\section*{Problem}

A simulation cell of variable size and shape is loaded by a Cauchy (true) stress that is held constant. Show by two independent methods that an enthalpy exists for this load if and only if the stress is hydrostatic. Evaluate the obstruction for tungsten under pure shear, and state what each method assumes.

\section*{Conventions and claim}

The edge vectors of the cell are the columns of a $3\times3$ matrix $h$, and the volume is $V=\det h>0$. The applied stress $\sigma$ is symmetric, uniform and constant in the laboratory frame. Tension is positive: a surface element of current area $dA$ and outward normal $\mathbf n$ receives the force $\sigma\mathbf n\,dA$. With $I$ the unit matrix, write
\begin{equation}
\sigma=-pI+s,\qquad p=-\tfrac13\operatorname{Tr}\sigma,\qquad |s|=\sqrt{\operatorname{Tr}s^2}.
\end{equation}
The deviator $s$ is symmetric and traceless, and the stress is called hydrostatic when $s=0$.

The matrix $h$ is an independent variable, so the internal stress need not balance $\sigma$ and the cell may be led along any path. Let $\omega$ be the work done on the cell by the applied stress during a change $dh$.

An enthalpy is a state function $H$ with $dH=dU-\omega$, where $U$ is the internal energy. If it exists, $\Phi=U-H$ is a state function with differential $\omega$. Since $\omega$ vanishes when $dh=0$, $\Phi$ depends on $h$ alone:
\begin{equation}\label{eq:def}
H=U-\Phi(h),\qquad d\Phi=\omega .
\end{equation}
The claim is that such a $\Phi$ exists on the set of all cells if and only if $s=0$, and that then $H=U+pV$ up to a constant.

\section*{Route 1: the local integrability condition}

\textbf{Step 1. The work form.} A point with fixed scaled coordinates $\mathbf q$ lies at $\mathbf r=h\mathbf q$ and moves by $\delta\mathbf r=dh\,h^{-1}\mathbf r$. The divergence theorem and the symmetry of $\sigma$ give
\begin{equation}\label{eq:form}
\omega=\oint(\sigma\mathbf n)\cdot\delta\mathbf r\,dA
=V\sum_{i,j}\sigma_{ij}\,(dh\,h^{-1})_{ij}
=V\operatorname{Tr}(\sigma\,dh\,h^{-1}).
\end{equation}

\textbf{Step 2. A two-parameter family of cells.} Take any cell $h_0$, of volume $V_0$, and two constant matrices $X$ and $Y$. For small $\xi$ and $\eta$ put
\begin{equation}
h=Gh_0,\qquad G=I+\xi X+\eta Y .
\end{equation}
Then $V=V_0\det G$ and $dh\,h^{-1}=(X\,d\xi+Y\,d\eta)G^{-1}$. Hence $\omega=\omega_\xi\,d\xi+\omega_\eta\,d\eta$, with
\begin{equation}
\omega_\xi=V_0\det G\,\operatorname{Tr}(\sigma XG^{-1}),\qquad
\omega_\eta=V_0\det G\,\operatorname{Tr}(\sigma YG^{-1}).
\end{equation}
These coefficients are smooth. If they are the first derivatives of $\Phi$, Schwarz's theorem requires $\partial_\xi\omega_\eta=\partial_\eta\omega_\xi$.

\textbf{Step 3. The mixed derivatives.} To first order, $\det G=1+\xi\operatorname{Tr}X+\eta\operatorname{Tr}Y$ and $G^{-1}=I-\xi X-\eta Y$. At $\xi=\eta=0$, therefore,
\begin{equation}
\begin{aligned}
\partial_\xi\omega_\eta&=V_0\left[\operatorname{Tr}X\,\operatorname{Tr}(\sigma Y)-\operatorname{Tr}(\sigma YX)\right],\\
\partial_\eta\omega_\xi&=V_0\left[\operatorname{Tr}Y\,\operatorname{Tr}(\sigma X)-\operatorname{Tr}(\sigma XY)\right].
\end{aligned}
\end{equation}
With $[X,Y]=XY-YX$, the first line minus the second is
\begin{equation}\label{eq:curl}
\Omega(X,Y)=V_0\left[\operatorname{Tr}X\,\operatorname{Tr}(\sigma Y)-\operatorname{Tr}Y\,\operatorname{Tr}(\sigma X)+\operatorname{Tr}(\sigma[X,Y])\right].
\end{equation}
A potential $\Phi$ requires $\Omega(X,Y)=0$ for every pair $X,Y$.

\textbf{Step 4. Necessity.} Choose a uniform dilatation, $X=I$. The commutator vanishes, and
\begin{equation}\label{eq:dil}
\Omega(I,Y)=V_0\left[3\operatorname{Tr}(\sigma Y)-\operatorname{Tr}\sigma\,\operatorname{Tr}Y\right]=3V_0\operatorname{Tr}(sY).
\end{equation}
Because $s$ is symmetric, $\operatorname{Tr}s^2=\sum_{i,j}s_{ij}^2$, which is positive when $s\neq0$. In that case the choice $Y=s/|s|$ gives
\begin{equation}
\Omega(I,s/|s|)=3V_0|s|>0 .
\end{equation}
Thus for $s\neq0$ no potential exists in any neighbourhood of any cell.

\textbf{Step 5. Sufficiency.} For $\sigma=-pI$, Jacobi's formula $dV=V\operatorname{Tr}(dh\,h^{-1})$ turns \eqref{eq:form} into $\omega=-p\,dV$. Then $\Phi=-pV$ satisfies \eqref{eq:def}, and $H=U+pV$. This proves the claim.

\section*{Route 2: the work of the face forces in a finite cycle}

\textbf{Step 1. The forces.} A real symmetric stress has three orthogonal principal axes, with principal values $\sigma_1,\sigma_2,\sigma_3$. Take a rectangular cell with edges $L_1,L_2,L_3$ along these axes. The force on each face is then normal to it. The two faces perpendicular to axis 1 are each pulled outward by $\sigma_1L_2L_3$, and together they receive the work $\sigma_1L_2L_3\,dL_1$ when their separation grows by $dL_1$. The other four faces stretch within their own planes, at right angles to their forces, and receive no work. Adding the three directions,
\begin{equation}\label{eq:box}
\omega=\sigma_1L_2L_3\,dL_1+\sigma_2L_1L_3\,dL_2+\sigma_3L_1L_2\,dL_3 .
\end{equation}

\textbf{Step 2. The cycle.} Start from edges $(a,b,c)$, with $V_0=abc$, and keep $L_3=c$. For positive $\alpha$ and $\beta$, perform four moves:
\begin{enumerate}
\item Lengthen $L_1$ from $a$ to $a(1+\alpha)$ at $L_2=b$.
\item Lengthen $L_2$ from $b$ to $b(1+\beta)$ at $L_1=a(1+\alpha)$.
\item Return $L_1$ to $a$ at $L_2=b(1+\beta)$.
\item Return $L_2$ to $b$ at $L_1=a$.
\end{enumerate}
On each leg the working faces keep their area, so the work is a constant force times a displacement:
\begin{equation}\label{eq:legs}
\begin{aligned}
w_1&=\sigma_1V_0\,\alpha, & w_2&=\sigma_2V_0\,(1+\alpha)\beta,\\
w_3&=-\sigma_1V_0\,\alpha(1+\beta), & w_4&=-\sigma_2V_0\,\beta .
\end{aligned}
\end{equation}
The terms linear in $\alpha$ and $\beta$ cancel in the sum, leaving
\begin{equation}\label{eq:loop}
W=\oint\omega=(\sigma_2-\sigma_1)\,V_0\,\alpha\beta .
\end{equation}
No expansion in $\alpha$ or $\beta$ has been made. The work fails to cancel because each edge is lengthened at one face area and shortened at another.

The work accumulated along the four legs returns to zero under a hydrostatic load, but ends at $\tau V_0\alpha\beta$ under uniaxial tension ($\sigma_1=0$, $\sigma_2=\tau$) and at twice that value under pure shear ($\sigma_1=-\tau$, $\sigma_2=\tau$), although the cell is back at its starting shape. The curves follow \eqref{eq:legs} for a stress scale $\tau>0$, with $\sigma=\tau I$ as the hydrostatic load and a large cycle, $\alpha=\beta=1/4$, chosen to make the remainder visible.

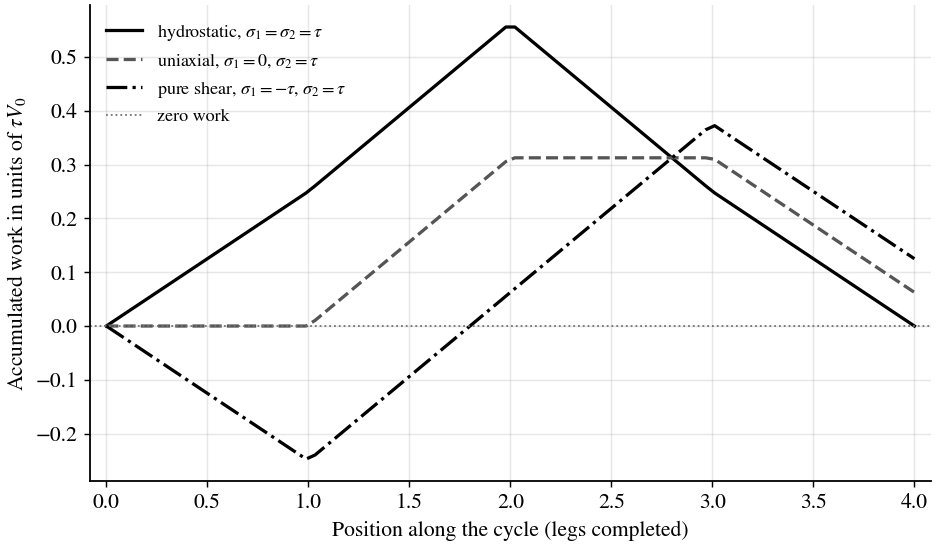

\textbf{Step 3. Necessity.} The cell ends where it began, so a single-valued $\Phi$ requires $W=0$, that is $\sigma_1=\sigma_2$. The same cycle in $L_2$ and $L_3$ requires $\sigma_2=\sigma_3$. A symmetric matrix with three equal principal values is a multiple of $I$, so $s=0$.

For a uniaxial load, $\sigma_1=\sigma_2=0$, equation \eqref{eq:box} reads $\omega=\sigma_3A\,dL_3$ with $A=L_1L_2$. Green's theorem then gives, for a simple loop run counterclockwise round a region $D$ of the plane with abscissa $A$ and ordinate $L_3$,
\begin{equation}
\oint\omega=\sigma_3\iint_D dA\,dL_3 ,
\end{equation}
which is the stress times the enclosed area.

\textbf{Step 4. Sufficiency.} Under $\sigma=-pI$, a surface element of a cell of any shape receives the work $-p\,\mathbf n\cdot\delta\mathbf r\,dA$ when it moves by $\delta\mathbf r$. This is $-p$ times the volume that it sweeps out. The swept volumes add up to the change of $V$, so the work along any path is $-p\,(V_{\mathrm{final}}-V_{\mathrm{initial}})$. Hence $\Phi=-pV$ and $H=U+pV$, which proves the claim a second time.

\textbf{Agreement of the routes.} The cycle is generated by $X=\operatorname{diag}(1,0,0)$ and $Y=\operatorname{diag}(0,1,0)$. For these, \eqref{eq:curl} gives $\Omega=(\sigma_2-\sigma_1)V_0$, which equals $W/(\alpha\beta)$ from \eqref{eq:loop}.

\section*{Tungsten under pure shear}

Put the coordinate axes along the cube axes of bcc tungsten and apply $\sigma=\operatorname{diag}(-\tau,\tau,0)$ with $\tau=1$~GPa. Here $p=0$ and $|s|=\sqrt2\,\tau$, so no enthalpy exists, and \eqref{eq:loop} becomes $W=2\tau V_0\alpha\beta$.

To set the size of the cycle, treat the crystal as linearly elastic, with the compiled room-temperature values $C_{11}=522.39$~GPa and $C_{12}=204.37$~GPa (Blaschke). By Hooke's law the strain $\operatorname{diag}(-\varepsilon,\varepsilon,0)$ produces the stress $(C_{11}-C_{12})\operatorname{diag}(-\varepsilon,\varepsilon,0)$. It balances the load when
\begin{equation}
\varepsilon=\frac{\tau}{C_{11}-C_{12}}=0.314\,\% .
\end{equation}
Take $\alpha=\beta=\varepsilon$ and $V_0=1000$~nm$^3$. Equation \eqref{eq:legs} gives $w_1=w_4=-19.63$~eV and $w_2=w_3=19.69$~eV, and the net work is
\begin{equation}
W=2\tau V_0\varepsilon^2=0.123\ \mathrm{eV}.
\end{equation}
This is the fraction $2\varepsilon=0.629\,\%$ of the elastic energy $V_0\tau\varepsilon$ stored at the balancing strain. The load delivers it again in each repetition of the cycle.

\textbf{Consequence for dynamics.} Let the energy $E$ of particles and cell obey $dE=\omega$ along trajectories. If $E-\Phi(h)$ were conserved for all initial values of $h$ and $\dot h$, then $d\Phi=\omega$ would follow. Under this shear load there is thus no conserved quantity of that form.

\textbf{Consequence for Monte Carlo.} Let a cell of $N$ particles move along the four legs at fixed scaled coordinates, with each move and its reverse proposed equally often. Suppose that a move from volume $V$ to $V'$, with potential-energy change $\Delta U_{\mathrm{pot}}$ and work $w$, is accepted at temperature $T$ with probability $\min(1,r)$, where
\begin{equation}
r=\left(\frac{V'}{V}\right)^{N}\exp\left(-\frac{\Delta U_{\mathrm{pot}}-w}{k_BT}\right).
\end{equation}
Reversal replaces $r$ by $1/r$, so the ratio of forward to backward acceptance is $r$. Round the cycle the volume factors and the potential energies cancel:
\begin{equation}
r_1r_2r_3r_4=\exp\left(\frac{W}{k_BT}\right).
\end{equation}
Detailed balance with respect to a positive density would make each $r$ a ratio of densities, and the product would be 1. At $T=300$~K the cycle above has $W/k_BT=4.77$, and the product is 118. This rule therefore satisfies detailed balance for no positive density.

\section*{What each route assumes}

\textbf{Both routes} assume a symmetric, uniform stress that is fixed in the laboratory frame and acts on the current faces of a homogeneously deforming cell. Neither uses a constitutive law or a crystal symmetry. The elastic constants of tungsten entered through the chosen size of the cycle alone.

\textbf{Route 1} uses the work form \eqref{eq:form} and the equality of mixed derivatives. By \eqref{eq:dil}, it needs two admissible changes of the cell: a dilatation, and a direction $Y$ with $\operatorname{Tr}(sY)\neq0$. The starting cell may have any shape and orientation. The proof also holds when rotations are removed by keeping $h$ upper triangular. For that case take the upper triangular $Y$ with $Y_{ii}=s_{ii}/|s|$ and $Y_{ij}=2s_{ij}/|s|$ for $i<j$, which again gives $\operatorname{Tr}(sY)=|s|$.

\textbf{Route 2} uses the principal-axis theorem, work as force times displacement, and the single-valuedness of $\Phi$. It takes no second derivative of $\Phi$ and yields the work of a finite cycle. It needs a rectangular cell aligned with the principal axes to be admissible, with edges that vary independently.

\textbf{The premises cannot simply be dropped.} If the aligned rectangular cell is constrained to constant volume, both the dilatation of Route 1 and the cycle of Route 2 are forbidden. Equation \eqref{eq:box} then becomes $\omega=V\sum_i\sigma_i\,dL_i/L_i$, which has the potential
\begin{equation}
\Phi=V\left(\sigma_1\ln\frac{L_1}{a}+\sigma_2\ln\frac{L_2}{b}+\sigma_3\ln\frac{L_3}{c}\right)
\end{equation}
on that restricted family. If instead the face forces $f_i$ are held constant, then $\omega=\sum_if_i\,dL_i$ and $H=U-\sum_if_iL_i$ is an enthalpy. The true stress $\sigma_1=f_1/(L_2L_3)$ then changes with the cell, so this enthalpy belongs to a load other than constant Cauchy stress.